# Rotational 2pσ–2pπ coupling near the united atom: limits and scaling

## The splitting and the coupled equations

One electron moves in the field of two nuclei of charges $Z_1$ and $Z_2$, a distance $R$ apart. Atomic units are used, and $Z=Z_1+Z_2$. With the origin at the centre of charge, the nuclei lie at distances $Z_2R/Z$ and $Z_1R/Z$ on opposite sides and the dipole term vanishes. For $r>R$, with $\vartheta$ measured from the internuclear axis,

$$V=-\frac{Z}{r}-\frac{Z_1Z_2R^2}{Z}\,\frac{P_2(\cos\vartheta)}{r^3}+\dots$$

In the hydrogenic 2p level $\langle r^{-3}\rangle=Z^3/24$, and $\langle P_2\rangle$ is $2/5$ for the σ orbital and $-1/5$ for the π orbitals. The region $r<R$, where a p density is proportional to $r^2$, contributes at order $R^4$. To order $R^2$ the levels shift by $-Z_1Z_2Z^2R^2/60$ and $+Z_1Z_2Z^2R^2/120$, so that

$$E_\pi-E_\sigma=\alpha R^2,\qquad \alpha=\frac{Z_1Z_2Z^2}{40}.\tag{1}$$

From here on the nuclei are identical. The centre of charge is then the centre of mass, and parity decouples 2s from 2p. The splitting (1) would equal the distance $5Z^2/72$ to the $n=3$ shell at $R_m=10/(3Z)$, which is less than the mean 2p radius $5/Z$. The model has three premises:

- Transitions occur at $R\ll R_m$; the electron is kept in the 2p level, and (1) is used along the whole path.
- The nuclei follow the classical path of their bare Coulomb repulsion.
- Spin is omitted.

Let $\theta$ be the angle of the axis in the collision plane. The p orbitals rotate as a vector, so $\partial_\theta|\sigma\rangle=|\pi\rangle$ and $\partial_\theta|\pi\rangle=-|\sigma\rangle$ for the π orbital in that plane; the orbital normal to it decouples. With the dynamical phases removed, and $t=0$ at closest approach,

$$\dot c_\sigma=\dot\theta\,e^{-i\phi}c_\pi,\qquad \dot c_\pi=-\dot\theta\,e^{i\phi}c_\sigma,\qquad \phi=\int_0^t\alpha R^2\,dt'.\tag{2}$$

The transition probability is $P=|c_\pi(\infty)|^2$ for a system that starts in σ.

## Two dimensionless groups

For reduced mass $\mu$, relative speed $v$, centre-of-mass energy $E=\mu v^2/2$ and impact parameter $b$, the path is

$$R=a(1+\epsilon\cosh\xi),\qquad t=\frac av(\xi+\epsilon\sinh\xi),\tag{3}$$

with $a=Z_1Z_2/(\mu v^2)$ and $\epsilon=(1+b^2/a^2)^{1/2}$. Along it $\dot\theta=bv/R^2$. The scattering angle $\Theta$ obeys $\tan(\Theta/2)=a/b$, and the axis turns through $\pi-\Theta$.

With $\hbar$ restored, (2) and (3) contain four quantities, $\alpha/\hbar$, $v$, $b$ and $a$, built from length and time. They form two groups,

$$\beta=\frac bL,\qquad \kappa=\frac aL,\qquad L=\left(\frac{\hbar v}{\alpha}\right)^{1/3}.$$

At $R\sim L$ the phase $\phi$ grows by an amount of order one in the time $L/v$. The probability is a function $P(\beta,\kappa)$, and the cross section has the form

$$Q=2\pi\int_0^\infty P\,b\,db=L^2F(\kappa).$$

Since $a\propto v^{-2}$ and $L\propto v^{1/3}$,

$$\kappa=\left(\frac{v_c}{v}\right)^{7/3}=\left(\frac{E_c}{E}\right)^{7/6},\qquad v_c=\left(\frac{Z_1Z_2\alpha^{1/3}}{\mu}\right)^{3/7},\tag{4}$$

where $E_c=\mu v_c^2/2$.

## Straight lines: κ = 0

Here $P$ depends on $\beta$ alone. Put $\tau=vt/L$, $\lambda=\beta^2$ and $\boldsymbol\rho=(\tau,\beta)$, and let $\mathbf c$ hold the amplitudes of two space-fixed p orbitals. With energies measured from $E_\pi$, the Hamiltonian is $-\alpha R^2$ times the projector on the axis. Hence $d\mathbf c/d\tau=i\boldsymbol\rho\,u$ with $u=\boldsymbol\rho\cdot\mathbf c$, and two differentiations give

$$u''-i(\tau^2+\lambda)u'-3i\tau u=0.$$

At large $|\tau|$ the σ state appears as an oscillating solution of modulus $|\tau c_\sigma|$, and the π state as a non-oscillating one of modulus $\beta|c_\pi|/|\tau|^3$. The substitution $u=\int e^{-ix\tau}f(x)\,dx$ leads to

$$f''-\frac{f'}{x}-(x+\lambda)f=0.\tag{5}$$

Choose the solution with $f\to x^{1/4}\exp[-\tfrac23(x+\lambda)^{3/2}]$ as $x\to+\infty$, and write $f_0=f(0)$. Integrate along the real axis, passing above the origin and summing the oscillatory tail in Abel's sense.

For $\tau\to-\infty$ the origin does not contribute, so no π wave comes in. The stationary point $x=-\tau^2-\lambda$ gives $|u|=2\sqrt\pi\,|\tau|$, that is, $|c_\sigma|=2\sqrt\pi$. For $\tau\to+\infty$ the contour wraps around the branch point of the term $\tfrac12\lambda f_0x^2\ln x$ in $f$. This contributes $2\pi\lambda f_0/\tau^3$ in modulus, so $|c_\pi|=2\pi\beta f_0$. The squared ratio is

$$P=\pi\beta^2f_0^2.\tag{6}$$

### Small β

At $\lambda=0$ the solution of (5) is $f=-2\sqrt\pi\,\mathrm{Ai}'(x)$. Thus $P\simeq\gamma^2\beta^2$, where $\gamma=-2\pi\mathrm{Ai}'(0)=3^{1/6}\Gamma(2/3)$ equals 1.626.

For the next order write $\partial_\lambda f=f'+h$ at $\lambda=0$. The term $f'$ carries the change of the form at infinity and vanishes at the origin, while $h''-h'/x-xh=f'/x^2$. The homogeneous solution that starts as $x^2/2$ is $g=3^{-1/3}\Gamma(2/3)\,x\,I_{2/3}(\tfrac23x^{3/2})$. Green's identity then gives an integral over a product of modified Bessel functions,

$$\partial_\lambda\ln f_0=\frac1{f_0}\int_0^\infty\frac{g f'}{x^3}\,dx=-\frac{\gamma^2}{3},$$

and therefore

$$P=\gamma^2\beta^2\left[1-\tfrac23\gamma^2\beta^2+O(\beta^4)\right].\tag{7}$$

The probability vanishes at $\beta=0$ because an orbital that stays fixed while the axis turns through $\pi$ is again a σ orbital.

### Large β

With $f=x^{1/2}y$, equation (5) becomes $y''=[x+\lambda+3/(4x^2)]\,y$. For $x\gg1/\beta$ the WKB solution is

$$y\simeq(x+\lambda)^{-1/4}\exp\left[-\tfrac23(x+\lambda)^{3/2}\right].$$

For $x\ll\beta^{1/2}$ the solution is $f=NxK_1(\beta x)$, with $f_0=N/\beta$. Matching in the overlap gives $N=(2/\pi)^{1/2}e^{-2\beta^3/3}$.

The term $3/(4x^2)$ adds $\tfrac38\int_x^\infty dx'\,x'^{-2}(x'+\lambda)^{-1/2}$ to $\ln y$. Expanding the root produces $-(3/16)\beta^{-3}\int dx'/x'$, cut off at $x'\sim1/\beta$ and $x'\sim\beta^2$. This changes $\ln f_0$ by $-(9/16)\beta^{-3}\ln\beta$, so

$$P=2e^{-4\beta^3/3}\left[1-\frac{9\ln\beta}{8\beta^3}+O(\beta^{-3})\right].\tag{8}$$

### The crossover and the cross section

The quantity $f_0$ is an entire function of $\lambda$, of order $3/2$ by its WKB form. It vanishes at $\lambda=-\lambda_n$, where $\lambda_n$ are the eigenvalues of $-d^2/dx^2+3/(4x^2)+x$ on $x>0$. Hadamard's factorisation theorem, with the constants fixed by (7), gives

$$P=\gamma^2\beta^2e^{-2\gamma^2\beta^2/3}\prod_{n=1}^\infty\left(1+\frac{\beta^2}{\lambda_n}\right)^2e^{-2\beta^2/\lambda_n}.\tag{9}$$

Take the first ten eigenvalues from diagonalisation in a Laguerre basis (they begin 2.872, 4.493, 5.867) and the WKB values $(3\pi n/2)^{2/3}$ for the rest. The regimes (7) and (8) then meet in a maximum of height $P_m$ = 0.494 at $\beta_m$ = 0.681. Integrating (9) gives the straight-line cross section

$$Q_0=C\left(\frac{\hbar v}{\alpha}\right)^{2/3},\tag{10}$$

with $C=F(0)$ = 1.67.

The product (9) joins the two limits of the straight-line problem, as the figure shows by comparing it with the leading terms of (7) and (8) at $\kappa=0$, on a logarithmic scale of $P$. The probability rises as $\gamma^2\beta^2$, passes through its maximum at $\beta_m$ = 0.681, and then approaches $2e^{-4\beta^3/3}$ from below. The two limiting forms cross close to $\beta_m$, where both exceed one and the full result is only 0.494.

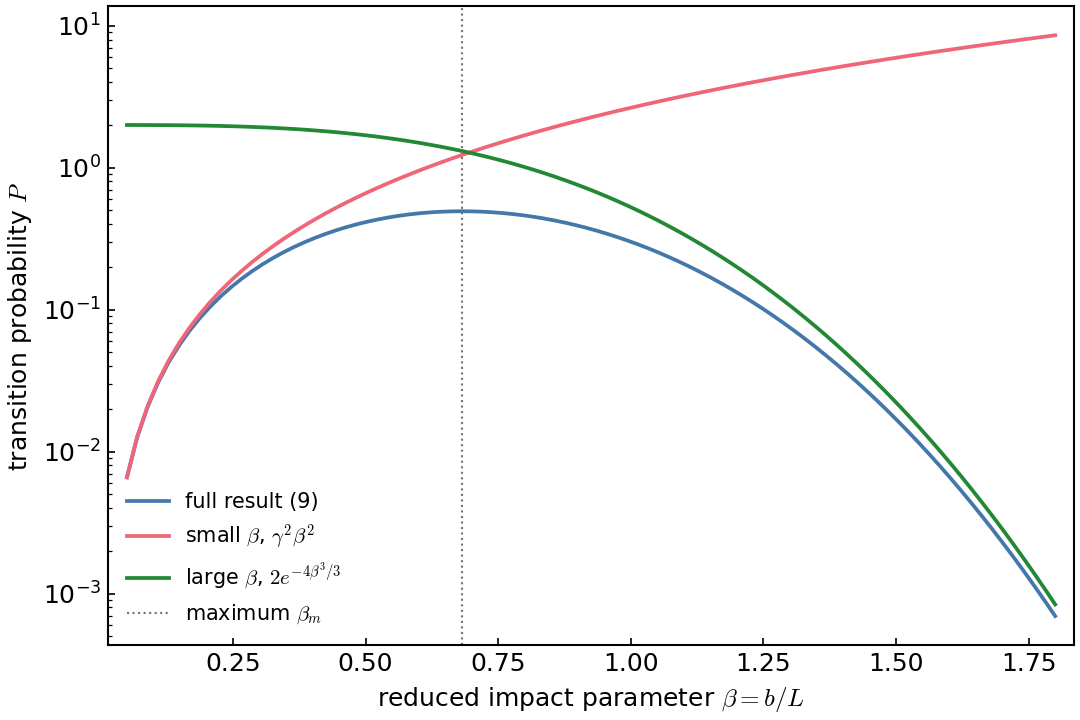

## Fast Coulomb paths: κ ≪ 1

Let $\beta\ll1$ as well, and choose a radius $R_1$ with $a,b\ll R_1\ll L$. Inside it $\phi\simeq0$, and (2) is a rotation through $\chi=\pi-\Theta-2b/R_1$. Outside it $\dot\theta\,dt\simeq b\,dR/R^2$ and $|\phi|\simeq R^3/(3L^3)$. To first order, the outgoing leg adds $-Jc_\sigma$ to $c_\pi$, where

$$J=\frac b{R_1}+\beta\int_0^\infty\frac{e^{i\tau^3/3}-1}{\tau^2}\,d\tau,\qquad \operatorname{Re}J=\frac b{R_1}-\frac{\gamma\beta}{2}.$$

The incoming leg has $J^*$ in place of $J$, because $\phi$ is odd in time. The three steps combine to $c_\pi=-(\sin\chi+2\operatorname{Re}J\cos\chi)$. The radius $R_1$ cancels, and with the amplitude correct to first order in $\beta$ and $\kappa$,

$$P=\sin^2(\Theta+\gamma\beta).\tag{11}$$

For $L\to\infty$ at fixed $b/a$ this is the sudden limit,

$$P=\sin^2\Theta=\frac{4a^2b^2}{(a^2+b^2)^2},$$

which is the projection of a frozen orbital on the final π direction. For $\Theta=0$, equation (11) returns the leading term of (7).

Equation (11) has a narrow peak of unit height where $\Theta+\gamma\beta=\pi/2$, at $b\simeq a(1+\gamma\kappa)$. For $b\gg a$ its argument is $2\kappa/\beta+\gamma\beta$. Deflection and phase contribute equally at the minimum between the two peaks, where to leading order

$$b_*=\left(\frac{2aL}{\gamma}\right)^{1/2},\qquad P_*=8\gamma\kappa.\tag{12}$$

The peaks are well separated when $P_*\ll P_m$, that is, when $\kappa$ is small compared with $\kappa_s=P_m/(8\gamma)$ = 0.038.

Integrated up to $b_*$, the sudden probability contributes $4\pi a^2\ln(1/\kappa)$ to $Q$, to logarithmic accuracy. This is of order $\kappa^2\ln(1/\kappa)$ relative to $Q_0$. The law $Q\propto v^{2/3}$ therefore holds as $\kappa\to0$, although the narrow peak keeps its height.

## Slow Coulomb paths: κ ≫ 1

The nuclei now stay at $R\ge2a\gg L$. To first order in the coupling, (2) and (3) give

$$c_\pi=-\frac ba\int_{-\infty}^\infty\frac{e^{i\phi}\,d\xi}{1+\epsilon\cosh\xi},\qquad \phi=\kappa^3\int_0^\xi(1+\epsilon\cosh\xi')^3\,d\xi'.$$

For small $b/a$ the integral is governed by the neighbourhood of $\xi=i\pi$, where

$$\phi(i\pi)=\frac{i\pi\kappa^3}{2}\left(5+\frac{3b^2}{a^2}\right).$$

Put $\xi=i\pi+s$, and set $\epsilon=1$ in the parts that depend on $s$:

$$\phi-\phi(i\pi)=-\kappa^3\left(\frac{s^7}{56}+\frac{s^9}{288}+\dots\right),\qquad \frac1{1+\cosh\xi}=-\frac2{s^2}+\frac16+\dots$$

The relevant $s$ is of order $\kappa^{-3/7}$. Each further order in the coupling brings a factor of order $b/(as)$, so both this step and first-order theory require $b/a\ll\kappa^{-3/7}$. The contour enters along $\arg s=-9\pi/14$, passes below the pole and leaves along $\arg s=-5\pi/14$. Term-by-term integration gives

$$P=D^2\frac{b^2}{a^2}\,\kappa^{6/7}\left(1+2d\,\kappa^{-6/7}+\dots\right)e^{-\pi\kappa^3(5+3b^2/a^2)},$$

$$D=\frac{4\pi}{56^{1/7}\,\Gamma(1/7)},\qquad d=\frac{56^{2/7}\,\Gamma(8/7)}{9\,\Gamma(6/7)}.$$

Numerically $D$ = 1.08 and $d$ = 0.297. The Gaussian factor confines $b/a$ to values of order $\kappa^{-3/2}$, inside the required range. Hence

$$Q=\frac{D^2}{9\pi}\,L^2\kappa^{-22/7}\left(1+2d\,\kappa^{-6/7}+\dots\right)e^{-5\pi\kappa^3}.\tag{13}$$

By (4) the exponent is $-5\pi(E_c/E)^{7/2}$. Its magnitude reaches one at $\kappa_a=(5\pi)^{-1/3}$ = 0.399, which we take as the onset of the adiabatic cut-off.

## Numbers for Li³⁺ + Li²⁺

Here $Z_1=Z_2=3$, and each nucleus is given the mass 7 amu. In atomic units $\mu$ = 6380, $\alpha$ = 8.1, $R_m$ = 0.556 and $v_c$ = 0.0809, so that $E_c$ = 569 eV.

A 1s electron on one nucleus is an equal superposition of the lowest gerade and ungerade states, and the latter becomes 2pσ at small $R$. If the motion outside the coupling region is adiabatic, the cross section for populating 2pπ is therefore $Q/2$.

In the table $v$, $a$ and $L$ are in atomic units. The last two columns give the exponential factor of (13) and the straight-line value (10), which is the asymptote for $\kappa\to0$.

| $E$ (eV) | $v$ | $a$ | $L$ | $\kappa$ | $e^{-5\pi\kappa^3}$ | $Q_0/2$ (cm²) |
|---|---|---|---|---|---|---|
| 1000 | 0.107 | 0.122 | 0.237 | 0.517 | 0.113 | 1.31 × 10⁻¹⁸ |
| 3000 | 0.186 | 0.0408 | 0.284 | 0.144 | 0.955 | 1.88 × 10⁻¹⁸ |
| 10000 | 0.339 | 0.0122 | 0.347 | 0.0353 | 0.999 | 2.81 × 10⁻¹⁸ |
| 30000 | 0.588 | 0.00408 | 0.417 | 0.00979 | 1.000 | 4.06 × 10⁻¹⁸ |

The adiabatic cut-off sets in below 1250 eV, where $\kappa=\kappa_a$. The two peaks are well separated for $E\gg$ 9400 eV, the energy at which $\kappa=\kappa_s$. For the last row, (11) places the narrow peak at $b$ = 0.00415 bohr. Equation (12) gives a minimum of about 0.13 at 0.046 bohr, and the straight-line maximum lies at 0.28 bohr.

The first premise requires both $2a$ and $L$ to be small compared with $R_m$, which means

$$\frac{Z_1Z_2}{R_m}\ll E\ll\tfrac12\mu\alpha^2R_m^6.$$

For this pair the bounds are 441 eV and 1.67 × 10⁵ eV. At the lower one $\kappa$ is 1.35, so the window contains the onset of the cut-off but not the asymptotic range of (13). At $\kappa=\kappa_s$ the ratio $L/R_m$ is already 0.62, and it grows as $E^{1/6}$. In the last two rows of the table, where $\kappa<\kappa_s$, $L$ thus exceeds half of $R_m$.

For identical nuclei in general, $\alpha\propto Z^4$, and (4) gives $L/R_m\propto(Z/\mu)^{1/7}$ at fixed $\kappa$. The united-atom premise and a prescribed value of $\kappa$ are therefore met together in the limit $\mu/Z\to\infty$, which is approached as a seventh root.